# Critical slowing of noise-induced latch upset

## The node and the question

A latch stores one bit as the sign of a node voltage $v$, measured from the midpoint between its two stored levels. The model has one capacitance $C$ and one restoring characteristic:

$$C\frac{dv}{dt}=f(v)+I(t),\qquad f(v)=av-bv^3,\qquad a,b>0 .$$

A positive $I$ is a disturbance current flowing into the node. With $I=0$ the rest points are $v=0$ and $v=\pm V_0$, where $V_0=\sqrt{a/b}$. The slope $f'(0)=a$ is positive, so $v=0$ is unstable. The slope $f'(\pm V_0)=-2a$ is negative, so the two outer points are stable.

The latch starts at rest at $-V_0$. A rectangular pulse then sets $I(t)=I>0$ for a time $t_p$ and zero afterwards. An upset means that the latch ends at $+V_0$.

**Predict.** The pulse has just ended. Which property of $v$ decides where the latch goes?

Its sign. With $I=0$ the equation reads $C\,dv/dt=v(a-bv^2)$. A negative $v$ is driven to $-V_0$ and a positive $v$ to $+V_0$, even if the pulse has pushed $v$ beyond $V_0$. The required pulse width $T$ is therefore the time the node needs to travel from $-V_0$ to $0$ while the pulse is on. A longer pulse upsets the latch and a shorter one does not.

Two statements are to be derived:

$$I_c=\frac{2a}{3}\sqrt{\frac{a}{3b}},\qquad T\simeq\frac{\pi C}{\sqrt{(I-I_c)\sqrt{3ab}}}\quad (I\to I_c^+).$$

The sign $\simeq$ means that the ratio of the two sides tends to 1. Below, $\Delta=I-I_c$ and

$$v_m=\sqrt{\frac{a}{3b}}=\frac{V_0}{\sqrt3},\qquad k=\sqrt{3ab}=\frac{a}{v_m}.$$

## Route one: follow the node through the bottleneck

### Step 1. Find the static threshold

Between $-V_0$ and $0$ the latch's own current $f$ is negative: it pulls the node back. The pulse has to beat this pull everywhere on the path.

**Predict.** Where is the pull strongest?

Where $f'(v)=a-3bv^2=0$ on the negative side, which is $v=-v_m$. There

$$f(-v_m)=-av_m+bv_m^3=-av_m+\frac{a v_m}{3}=-\frac{2a}{3}v_m=-I_c .$$

Three cases follow.

- For $0<I<I_c$ the sum $f+I$ vanishes at a point between $-V_0$ and $-v_m$. The node cannot pass this rest point, however long the pulse lasts.
- For $I=I_c$ the rest point lies at $-v_m$. A solution that starts elsewhere cannot reach a rest point of a smooth equation in finite time, so there is again no upset.
- For $I>I_c$ the sum is at least $\Delta>0$ on the whole path. The node reaches $0$ in a finite time.

So $I_c$ is the static upset current.

### Step 2. Expand about the strongest pull

Put $v=-v_m+u$. The linear term vanishes because $f'(-v_m)=0$. The quadratic coefficient is $f''(-v_m)/2=3bv_m=\sqrt{3ab}=k$, and the cubic coefficient is $-b$. Since $f$ is a cubic, the expansion ends there:

$$C\frac{du}{dt}=\Delta+ku^2-bu^3 .$$

The path runs from $u=-(\sqrt3-1)v_m$ to $u=v_m$.

**Predict.** Near $u=0$ the terms $\Delta$ and $ku^2$ compete. What voltage scale and what time scale does this suggest?

The two terms are equal at $|u|=\sqrt{\Delta/k}$. Crossing that distance with a current of order $\Delta$ takes a time of order $C/\sqrt{\Delta k}$. Define therefore

$$u=\sqrt{\frac{\Delta}{k}}\,z,\qquad t=\frac{C}{\sqrt{\Delta k}}\,s .$$

Substitution and division by $\Delta$ give

$$\frac{dz}{ds}=1+z^2-\varepsilon z^3,\qquad \varepsilon=\frac{b\sqrt{\Delta}}{k^{3/2}} .$$

As $\Delta\to0$, $\varepsilon\to0$, while the two ends of the path move to $z=-\infty$ and $z=+\infty$.

### Step 3. Solve the limiting equation

Without the cubic term, $dz/ds=1+z^2$ has the solution $z=\tan(s-s_0)$.

**Predict.** How much scaled time passes while $z$ runs from $-\infty$ to $+\infty$?

One branch of the tangent has length $\pi$. This is the source of the $\pi$ in the result. It remains to show that the dropped cubic term does not alter the limit.

### Step 4. Control the cubic term

Choose a fixed $Z>0$ and split the path at $|z|=Z$.

*Inside*, $|z|\le Z$. As $\varepsilon\to0$ the integrand $1/(1+z^2-\varepsilon z^3)$ tends uniformly to $1/(1+z^2)$. The scaled time spent inside tends to

$$\int_{-Z}^{Z}\frac{dz}{1+z^2}=2\arctan Z .$$

*Outside*, $|z|>Z$. Since $b/k=1/(3v_m)$,

$$ku^2-bu^3=ku^2\left(1-\frac{u}{3v_m}\right)\ge\frac23ku^2,$$

because $u\le v_m$ on the path. In scaled form $dz/ds\ge\frac23z^2$, so the scaled time outside is at most

$$2\int_Z^\infty\frac{3}{2z^2}\,dz=\frac3Z .$$

In the limit $\Delta\to0$ the total scaled time thus lies between $2\arctan Z$ and $2\arctan Z+3/Z$. This holds for every $Z$. Letting $Z\to\infty$ squeezes the total to $\pi$. Returning to real time,

$$T\simeq\frac{C}{\sqrt{\Delta k}}\,\pi=\frac{\pi C}{\sqrt{(I-I_c)\sqrt{3ab}}} .$$

**Predict.** What share of this time is spent within $|u|\le\sqrt{\Delta/k}$?

Set $Z=1$: the inside time is $2\arctan1=\pi/2$, which is half of $\pi$. The slow region shrinks in voltage as $\sqrt\Delta$, but the current available in it shrinks as $\Delta$. The crossing time therefore grows as $1/\sqrt\Delta$. That is the critical slowing.

## Route two: factor the cubic and integrate it in closed form

This route starts again from the equation of motion. It uses no expansion about a point and finds the threshold from the roots of a polynomial.

### Step 1. Choose a scale that exposes the roots

Write $v=v_mx$. Then $bv_m^3=av_m/3$, and

$$f(v)+I=\frac{av_m}{3}\left(3x-x^3+\frac{3I}{av_m}\right).$$

**Predict.** Which identity resembles $x^3-3x$?

The triple-angle formula $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$. With $x=2\cosh\theta$ it becomes $x^3-3x=2\cosh3\theta$. So set $3I/(av_m)=2\cosh3\theta$, or

$$I=\frac{2av_m}{3}\cosh3\theta ,\qquad\theta>0 .$$

One root is then $x=2\cosh\theta$. Dividing it out gives

$$3x-x^3+2\cosh3\theta=(2\cosh\theta-x)\left[(x+\cosh\theta)^2+3\sinh^2\theta\right].$$

### Step 2. Read the threshold from the roots

For $\theta>0$ the bracket is positive, so no rest point lies on the path from $x=-\sqrt3$ to $x=0$. The node gets through.

For a current $0<I\le 2av_m/3$, write $I=(2av_m/3)\cos3\varphi$ with $0\le\varphi<\pi/6$. Replacing $\theta$ by $i\varphi$ turns the bracket into $(x+\cos\varphi)^2-3\sin^2\varphi$. Its lower root is

$$x_1=-\cos\varphi-\sqrt3\sin\varphi=-2\cos\left(\frac{\pi}{3}-\varphi\right).$$

**Predict.** Does the node, starting at $x=-\sqrt3$, meet this root before it reaches $0$?

Yes: $-\sqrt3<x_1\le-1$. The node rises towards $x_1$ and cannot cross it. The boundary between the two cases is $I=2av_m/3$, and this is $I_c$ again. Hence $I=I_c\cosh3\theta$ above threshold.

### Step 3. Integrate

Separating variables gives

$$T=\frac{3C}{a}\int_{-\sqrt3}^{0}\frac{dx}{(2\cosh\theta-x)\left[(x+\cosh\theta)^2+3\sinh^2\theta\right]} .$$

Abbreviate $p=\cosh\theta$, $q=\sinh\theta$ and $y=x+p$. The partial fractions are

$$\frac{1}{(3p-y)(y^2+3q^2)}=\frac{1}{9p^2+3q^2}\left[\frac{1}{3p-y}+\frac{y+3p}{y^2+3q^2}\right].$$

You can check this by bringing the bracket to a common denominator: its numerator is $y^2+3q^2+9p^2-y^2$. Integration from $y=p-\sqrt3$ to $y=p$ yields

$$\frac{aT}{C}=\frac{1}{3p^2+q^2}\left\{L+\frac{\sqrt3\,p}{q}\left[\arctan\frac{p}{\sqrt3\,q}+\arctan\frac{\sqrt3-p}{\sqrt3\,q}\right]\right\},$$

$$L=\ln\frac{2p+\sqrt3}{2p}+\frac12\ln\frac{p^2+3q^2}{(\sqrt3-p)^2+3q^2} .$$

This holds for every $I>I_c$ in the model.

### Step 4. Approach the threshold

**Predict.** Let $\theta\to0$. Which term diverges?

The one with $p/q$, which behaves as $1/\theta$. Both arctangents tend to $\pi/2$ and the prefactor tends to $1/3$, so $aT/C\simeq\pi/(\sqrt3\,\theta)$. From $\Delta=I_c(\cosh3\theta-1)\simeq\frac92I_c\theta^2$,

$$T\simeq\sqrt3\,\pi\,\frac Ca\sqrt{\frac{I_c}{2\Delta}} .$$

Insert $I_c=2av_m/3$. The right side becomes $\pi C\sqrt{v_m/(a\Delta)}=\pi C/\sqrt{\Delta k}$, the same result as before.

The closed form also gives the next term. For small $\theta$ the sum of the arctangents is $\pi-3\theta/(\sqrt3-1)$ up to order $\theta^3$. Multiplication by $\sqrt3/\theta$ and by $1/3$ contributes $-(3+\sqrt3)/2$. The logarithms tend to

$$L\to\ln\frac{2+\sqrt3}{2(\sqrt3-1)}=3\ln\frac{1+\sqrt3}{2} .$$

The remaining corrections to $aT/C$ vanish with $\theta$. Therefore

$$T=\frac{\pi C}{\sqrt{\Delta k}}-\kappa\frac Ca+O\!\left(\frac Ca\sqrt{\frac{\Delta}{I_c}}\right),\qquad \kappa=\frac{3+\sqrt3}{2}-\ln\frac{1+\sqrt3}{2},$$

with $\kappa$ = 2.054. The correction is negative because the path has finite ends, whereas the leading term counts an infinite one.

## What each route assumes

Both routes share these premises: one node variable, a constant $C$, a rectangular current pulse, and a latch at rest at $-V_0$ when the pulse begins. Both use $v=0$ as the point of no return.

**Route one** needs little about the shape of $f$. Suppose $f$ is twice continuously differentiable, vanishes at the stored state and at the unstable point, and has between them a single lowest point $v_*$ with $f(v_*)=-I_c<0$ and $f''(v_*)>0$. Then $f+I_c$ is bounded below by a positive multiple of $(v-v_*)^2$ on the path, and the same squeeze gives

$$T\simeq\frac{\pi C}{\sqrt{\Delta\,f''(v_*)/2}} .$$

The cubic enters through the values of $I_c$ and $f''(v_*)$. The price is the limit $\Delta\to0$: as carried out here, the argument yields the leading term.

**Route two** needs the cubic itself, since it relies on the factorisation. It does not need a small $\Delta$. The limit is taken at the end, on a formula that already holds for all $I>I_c$.

## Numbers for a latch node

Take a model of a silicon latch node with $C$ = 1 fF, $a$ = 50 µS and stable states at ±0.4 V. Then:

- $b=a/V_0^2$ = 312 µA/V³
- $v_m$ = 0.231 V
- $I_c$ = 7.70 µA
- $C/a$ = 20 ps

**Predict.** The overdrive $\Delta/I_c$ is reduced by a factor of 100. By what factor does the leading term grow?

By 10, from the inverse square root. Compare the first and last rows. The integrated width comes from numerical integration of $C\,dv/(f+I)$.

| $\Delta/I_c$ (%) | Integrated $T$ (ps) | Leading term (ps) | Two terms (ps) |
|---|---|---|---|
| 10 | 200.9 | 243.3 | 202.3 |
| 1 | 727.6 | 769.5 | 728.4 |
| 0.1 | 2392 | 2433 | 2392 |

In each row the two-term value lies closer to the integrated one than the leading term does. At 1 % overdrive the scale $\sqrt{\Delta/k}$ of the slow region is 18.9 mV.

The closed-form width approaches the straight line of the leading term as the overdrive falls, and drops clearly below it as the overdrive grows; the two-term formula stays much closer. The curves show the required pulse width $T$ against $\Delta/I_c$ on logarithmic axes, with $C$ = 1 fF, $a$ = 50 µS and $V_0$ = 0.4 V held fixed.

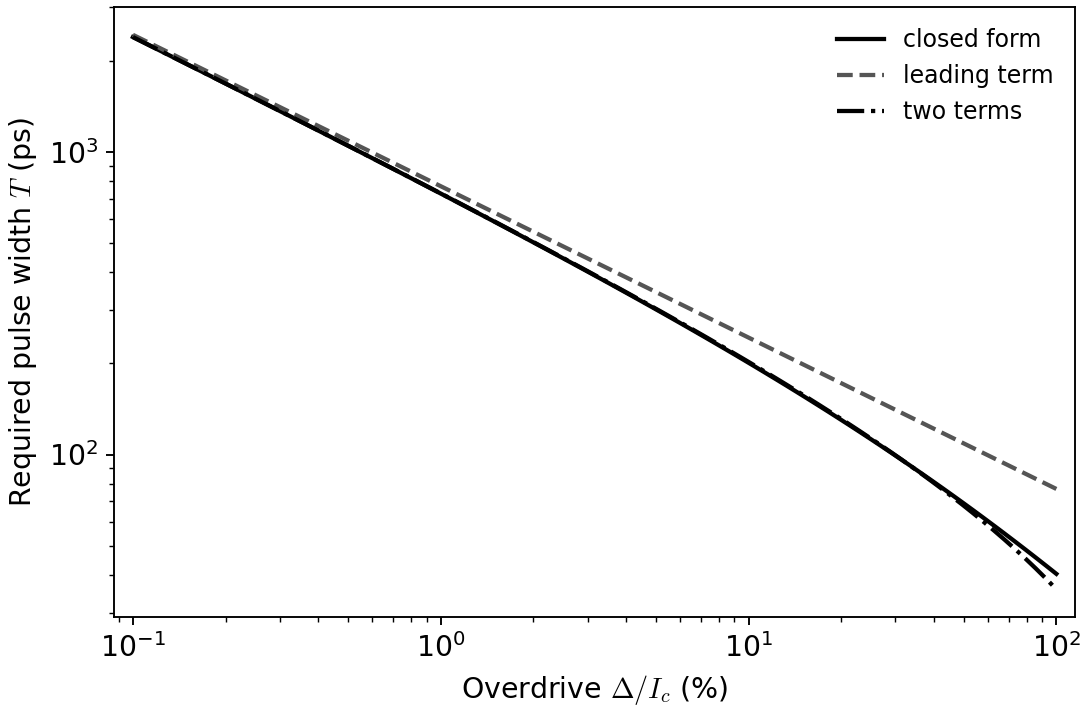

## Try it yourself

**1. From width to amplitude.** A pulse lasts 400 ps. What overdrive just upsets this latch?

*Solution.* Solve the two-term formula for $\Delta$:

$$\Delta\approx\frac{\pi^2C^2}{k\,(t_p+\kappa C/a)^2} .$$

This gives $\Delta/I_c$ = 3.04 %. Dropping $\kappa$ gives 3.70 %, and solving the closed form numerically gives 3.03 %.

**2. Where does the charge go?** At 1 % overdrive, compare the charge $IT$ delivered by the pulse with the charge $CV_0$ that moves the node from $-V_0$ to $0$.

*Solution.* The pulse delivers 5.66 fC, while $CV_0$ = 0.400 fC. Integrating the equation of motion over the pulse gives

$$IT-CV_0=-\int_0^T f(v)\,dt .$$

The difference is the charge drained by the latch's restoring current. Since $I\to I_c$ while $T\to\infty$, the delivered charge diverges at threshold.

**3. A stronger latch.** Double $a$ while $C$, $V_0$ and the ratio $\Delta/I_c$ stay fixed. What happens to $I_c$ and $T$?

*Solution.* With $v_m=V_0/\sqrt3$ fixed, $I_c=2av_m/3$ doubles. The closed form gives $aT/C$ as a function of $\Delta/I_c$ alone, so $T$ halves. The stronger latch tolerates twice the static current, but once the same relative overdrive is reached it flips in half the time.